Student: The relation V² = 8∫κρ dT, integrated from the end temperature T₀ to the peak temperature Tₘ, contains neither the length nor the cross-section of the beam. I don't believe that for a hot polysilicon beam in vacuum. A longer beam has more surface to radiate from, so it should need more voltage to reach the same peak.

Lecturer: The relation assumes that no heat leaves through the sides. We can keep a side loss in the equations, find the step where it was discarded, and calculate what it changes.

Take a straight beam from x = −L/2 to x = L/2, with fixed dimensions and a uniform convex cross-section of area A and perimeter P. The state is steady, the temperature T depends on x alone, and both ends are held at T₀. We consider a symmetric profile with a single maximum Tₘ at the centre. Fourier's and Ohm's laws hold, with positive thermal conductivity κ(T) and resistivity ρ(T) and without thermoelectric terms. V is the voltage between the two ends of the beam itself.

There is no gas. The surface is grey, with constant emissivity ε, and the surroundings are black and at T₀. By the Stefan–Boltzmann law, with constant σ, the loss per unit surface area is

q(T) = εσ(T⁴ − T₀⁴).

The current density J is the same at every x, and the heat balance per unit volume reads

d/dx (κ dT/dx) + ρJ² − (P/A) q = 0.   (1)

Student: Even without q, the length is in the boundary conditions and the area is in J. How can they drop out?

Lecturer: Through a change of coordinate. Let φ be the voltage drop accumulated from the centre along the current, so that dφ = ρJ dx and the ends lie at φ = ±V/2. In place of the temperature use

U(T) = ∫ κρ dT′, taken from T₀ to T.

U increases with T, so either determines the other. Now d/dx = ρJ d/dφ, which gives κ dT/dx = J dU/dφ. The conduction term in (1) becomes ρJ² d²U/dφ². Dividing by ρJ² leaves

d²U/dφ² = −1 + s,   s = Pq/(AρJ²).   (2)

Here s is the local ratio of radiated power to Joule power. The assumption of no side loss enters at this point, as s = 0. With it, and with U = 0 at both ends, the solution is U = V²/8 − φ²/2. Write Uₘ for U(Tₘ) and V₀ for the voltage that a lossless beam needs to reach Tₘ. At the centre,

V₀² = 8Uₘ.   (3)

Conduction and Joule heating carry the same factor ρJ² in this coordinate, so it cancels and takes the geometry with it. The radiation term lacks that factor, and the geometry survives in s.

Student: Then the repair looks trivial. If the beam radiates a fraction η of its power, I multiply V² by 1 − η and use the old formula.

Lecturer: That gives all losses the same weight, wherever they occur. Integrate (2) once from the centre, where dU/dφ = 0, and then again out to the end, where U = 0. Exchanging the order of the two integrations gives

Uₘ = ∫ (V/2 − φ)(1 − s) dφ, taken from 0 to V/2.

With u = 2φ/V, which runs from 0 at the centre to 1 at the end, this is

8Uₘ = V²(1 − ⟨s⟩),   ⟨s⟩ = 2∫₀¹ (1 − u) s du.   (4)

Compare your fraction. A slice dφ receives the Joule power JA dφ and radiates s times as much, so

η = ∫₀¹ s du.

The weight 2(1 − u) in (4) has unit integral, but it equals 2 at the centre and 0 at the anchor. Heat lost at the centre therefore counts double, and heat lost at the anchor does not lower the peak. Since s is positive wherever T exceeds T₀, equation (4) also confirms your sign: radiation raises the voltage needed for a given peak.

Student: But (4) is circular. To find s I need the temperature profile and the current, and those are the unknowns.

Lecturer: So we expand in ε at fixed Tₘ. Because s already contains one factor of ε, evaluating it on the lossless solution makes an error of order ε². Call that value s₀. Then

V² = 8Uₘ(1 + δ) + O(ε²),   δ = 2∫₀¹ (1 − u) s₀ du.   (5)

The lossless temperature at each u follows from the parabola we found, and the lossless current density J₀ follows from adding up dx = dφ/(ρJ₀) over half the beam:

U(T) = Uₘ(1 − u²),   J₀ = (V₀/L) ∫₀¹ du/ρ,   s₀ = Pq/(AρJ₀²).   (6)

The temperature as a function of u contains no dimension of the beam, and J₀ varies as 1/L. Hence δ is proportional to εPL²/A, whatever the functions κ(T) and ρ(T) are.

Student: Suppose I set the voltage and want the temperature. How much cooler is the beam than (3) says?

Lecturer: At fixed V, equation (5) lowers Uₘ by the fraction δ. Since dU/dT = κρ, the peak falls, to first order, by

D = δUₘ/(κρ),   (7)

with κρ taken at Tₘ.

Student: I still cannot see a size in those integrals.

Lecturer: Take κ and ρ constant, and write ΔT = Tₘ − T₀. Then Uₘ = κρΔT, u = 2x/L, and (6) gives T = T₀ + ΔT(1 − u²) and ρJ₀² = 8κΔT/L². Therefore

s₀ = C(T⁴ − T₀⁴)/ΔT,   C = εσPL²/(8κA).   (8)

With θ = ΔT(1 − u²), the binomial expansion is T⁴ − T₀⁴ = 4T₀³θ + 6T₀²θ² + 4T₀θ³ + θ⁴. We need the integrals 2∫₀¹ (1 − u)(1 − u²)ⁿ du. For n = 1, 2, 3 and 4 they are 5/6, 11/15, 93/140 and 193/315. Collecting the terms,

δ = C[(10/3)T₀³ + (22/5)T₀²ΔT + (93/35)T₀ΔT² + (193/315)ΔT³],   (9)

and (7) reduces to D = δΔT.

Student: That must be wrong. It stays finite as ΔT goes to zero, when the beam has no net radiation at all.

Lecturer: The Joule power goes to zero too. Both are proportional to ΔT in that limit, and δ measures their ratio. We can check the limit without perturbation theory. Define y = (T − T₀)/ΔT and r = V²/V₀². For constant κ and ρ, equation (1) becomes

d²y/du² = −2r + 2S(y),   S(y) = C[(T₀ + yΔT)⁴ − T₀⁴]/ΔT,   (10)

with y = 1 and dy/du = 0 at u = 0, and y = 0 at u = 1. As ΔT goes to zero, 2S tends to z²y, where z² = 8CT₀³. The symmetric solution that vanishes at the ends is then

y = (2r/z²)[1 − cosh(zu)/cosh z].

Requiring y = 1 at the centre gives

r = z²/[2(1 − 1/cosh z)] = 1 + 5z²/12 + O(z⁴).

The term 5z²/12 equals (10/3)CT₀³, which is the first term of (9).

Student: All right. How large is the correction for the polysilicon beam?

Lecturer: Represent doped polysilicon by a model with the assumed values κ = 30 W/(m·K), ρ = 2 × 10⁻⁵ Ω·m and ε = 0.6. The numbers that follow belong to this model. Let the beam be 200 µm long, with a square section 2 µm on a side, and take T₀ = 300 K and Tₘ = 1000 K.

Equation (3) gives V₀ = 1.833 V. Equation (9) gives δ = 1.10 %, so the required voltage rises to 1.843 V. If you apply V₀ instead, the first-order drop of the peak is 7.68 K out of a rise of 700 K. Your radiated fraction, evaluated with s₀, is η = 0.773 %, so it would have underestimated the correction by a factor of 1.42. For a barely warmed beam of the same size, δ tends to 0.102 %.

Student: You have dropped the terms of order ε² without looking at them. With a fourth power in the equation, why should I trust the first term?

Lecturer: Equation (10) has a first integral, so we can look. Multiply it by dy/du and integrate from the centre:

(dy/du)² = 4(1 − y)(r − g),

where g is the mean of S over the interval from y to 1. Substitute y = 1 − v². Then (dv/du)² = r − g, and v runs from 0 to 1 as u does, so

∫₀¹ dv/√(r − g) = 1.   (11)

Written out, with T = Tₘ − ΔTv², the mean is

g(v) = (2/v²) ∫₀ᵛ w S(1 − w²) dw = (C/ΔT)[(Tₘ⁴ + Tₘ³T + Tₘ²T² + TₘT³ + T⁴)/5 − T₀⁴].

Equation (11) fixes r to all orders in ε. Now integrate g over v and exchange the order of integration. The integral of 1/v² from w to 1 is 1/w − 1, so

∫₀¹ g dv = 2∫₀¹ (1 − w) S(1 − w²) dw = δ.

The last step holds because S(1 − w²) is s₀ at u = w. Put r = 1 + δ + e and expand the integrand of (11) in the small quantity e − (g − δ). The term linear in g − δ integrates to zero, and the leading terms that remain give

e = (3/4) ∫₀¹ (g − δ)² dv + O(ε³).   (12)

So the second-order term is three quarters of the variance of g. For our beam it is 1.09 × 10⁻⁵, against δ = 0.0110.

Student: That is one more term of a series. Can you bound the whole remainder?

Lecturer: From both sides. The function 1/√(r − g) is convex in g, so Jensen's inequality applied to (11) gives 1 ≥ 1/√(r − δ). Also, g is largest at the centre, where it equals S(1), so (11) gives 1 ≤ 1/√(r − S(1)). Together,

δ ≤ V²/V₀² − 1 ≤ C(Tₘ⁴ − T₀⁴)/ΔT.   (13)

With constant κ and ρ, the first correction is thus a lower bound on the true one. For our beam the upper bound is 1.61 %.

Student: Then make the beam longer. The correction grows as L², so it cannot stay small.

Lecturer: Keep the section and the model, and solve (11) numerically in two ways. First hold Tₘ at 1000 K and find r. The excess of V² over V₀² is:

L = 200 µm: first order 1.098 %, full solution 1.099 %
L = 500 µm: first order 6.861 %, full solution 6.903 %
L = 1000 µm: first order 27.44 %, full solution 28.12 %

Then hold the voltage at 1.833 V and find the peak, which now enters both r and g. Its drop below 1000 K is:

L = 200 µm: first order 7.68 K, full solution 7.47 K
L = 500 µm: first order 48.0 K, full solution 41.0 K
L = 1000 µm: first order 192 K, full solution 119 K

Student: For the longest beam your voltage correction is within a few percent of the full one, but your temperature drop is far too large. Why does the same δ do so differently?

Lecturer: Equation (7) makes two further linearisations. It replaces 1/(1 + δ) by 1 − δ, and it evaluates δ at the lossless peak, although (9) decreases as the beam cools. Both exaggerate the drop. You avoid them by solving

V² = 8κρΔT[1 + δ(ΔT)]

for ΔT, with δ(ΔT) from (9). For the longest beam this gives a drop of 118 K, against the full 119 K.

The drop of the peak below 1000 K is plotted against the length for all three calculations, with the voltage held at 1.833 V and the same section, κ, ρ and ε. The first-order drop (7) grows as L² and is accurate only for short beams, while the full solution of (11) rises more slowly. Solving for ΔT with δ(ΔT) stays close to the full solution over the whole range.

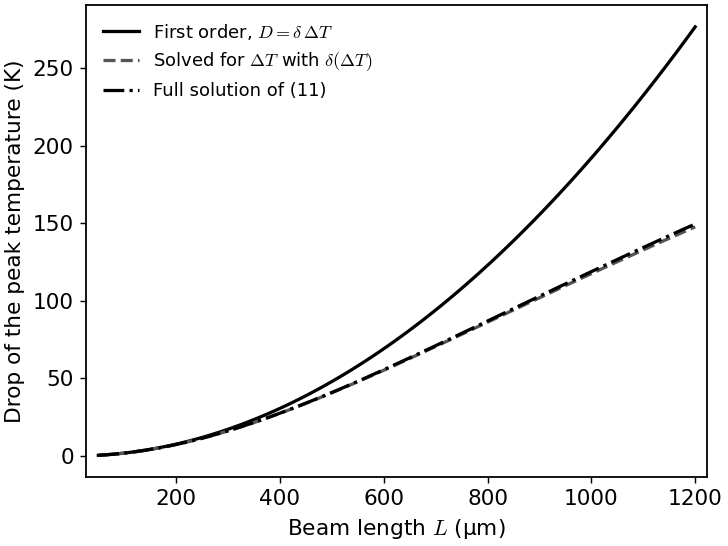

Student: One more objection. The lossless relation needs just the product κρ. If I know that product, do I know the correction too?

Lecturer: No, because (6) contains ρ separately. Take a second assumed model in which κ varies as 1/T and ρ is proportional to T, both with the previous values at T₀. The product is the same constant as before, so V₀ and the lossless temperature as a function of u are unchanged. But the resistance is higher, so the same voltage supplies less Joule power, while q at each u is the same. For the 200 µm beam, (5) and (6) now give δ = 1.88 % in place of 1.10 %. Two beams that obey the same lossless relation can have different corrections.

Student: So how long may the beam be before I have to include its geometry?

Lecturer: Choose a tolerance for δ and use its proportionality to PL²/A. For the constant-property model at a peak of 1000 K, keeping δ below 5 % requires a length below 427 µm at the present section. For a square section P/A is 4 divided by the side, so this limiting length grows as the square root of the side: a beam four times as thick and four times as wide may be twice as long.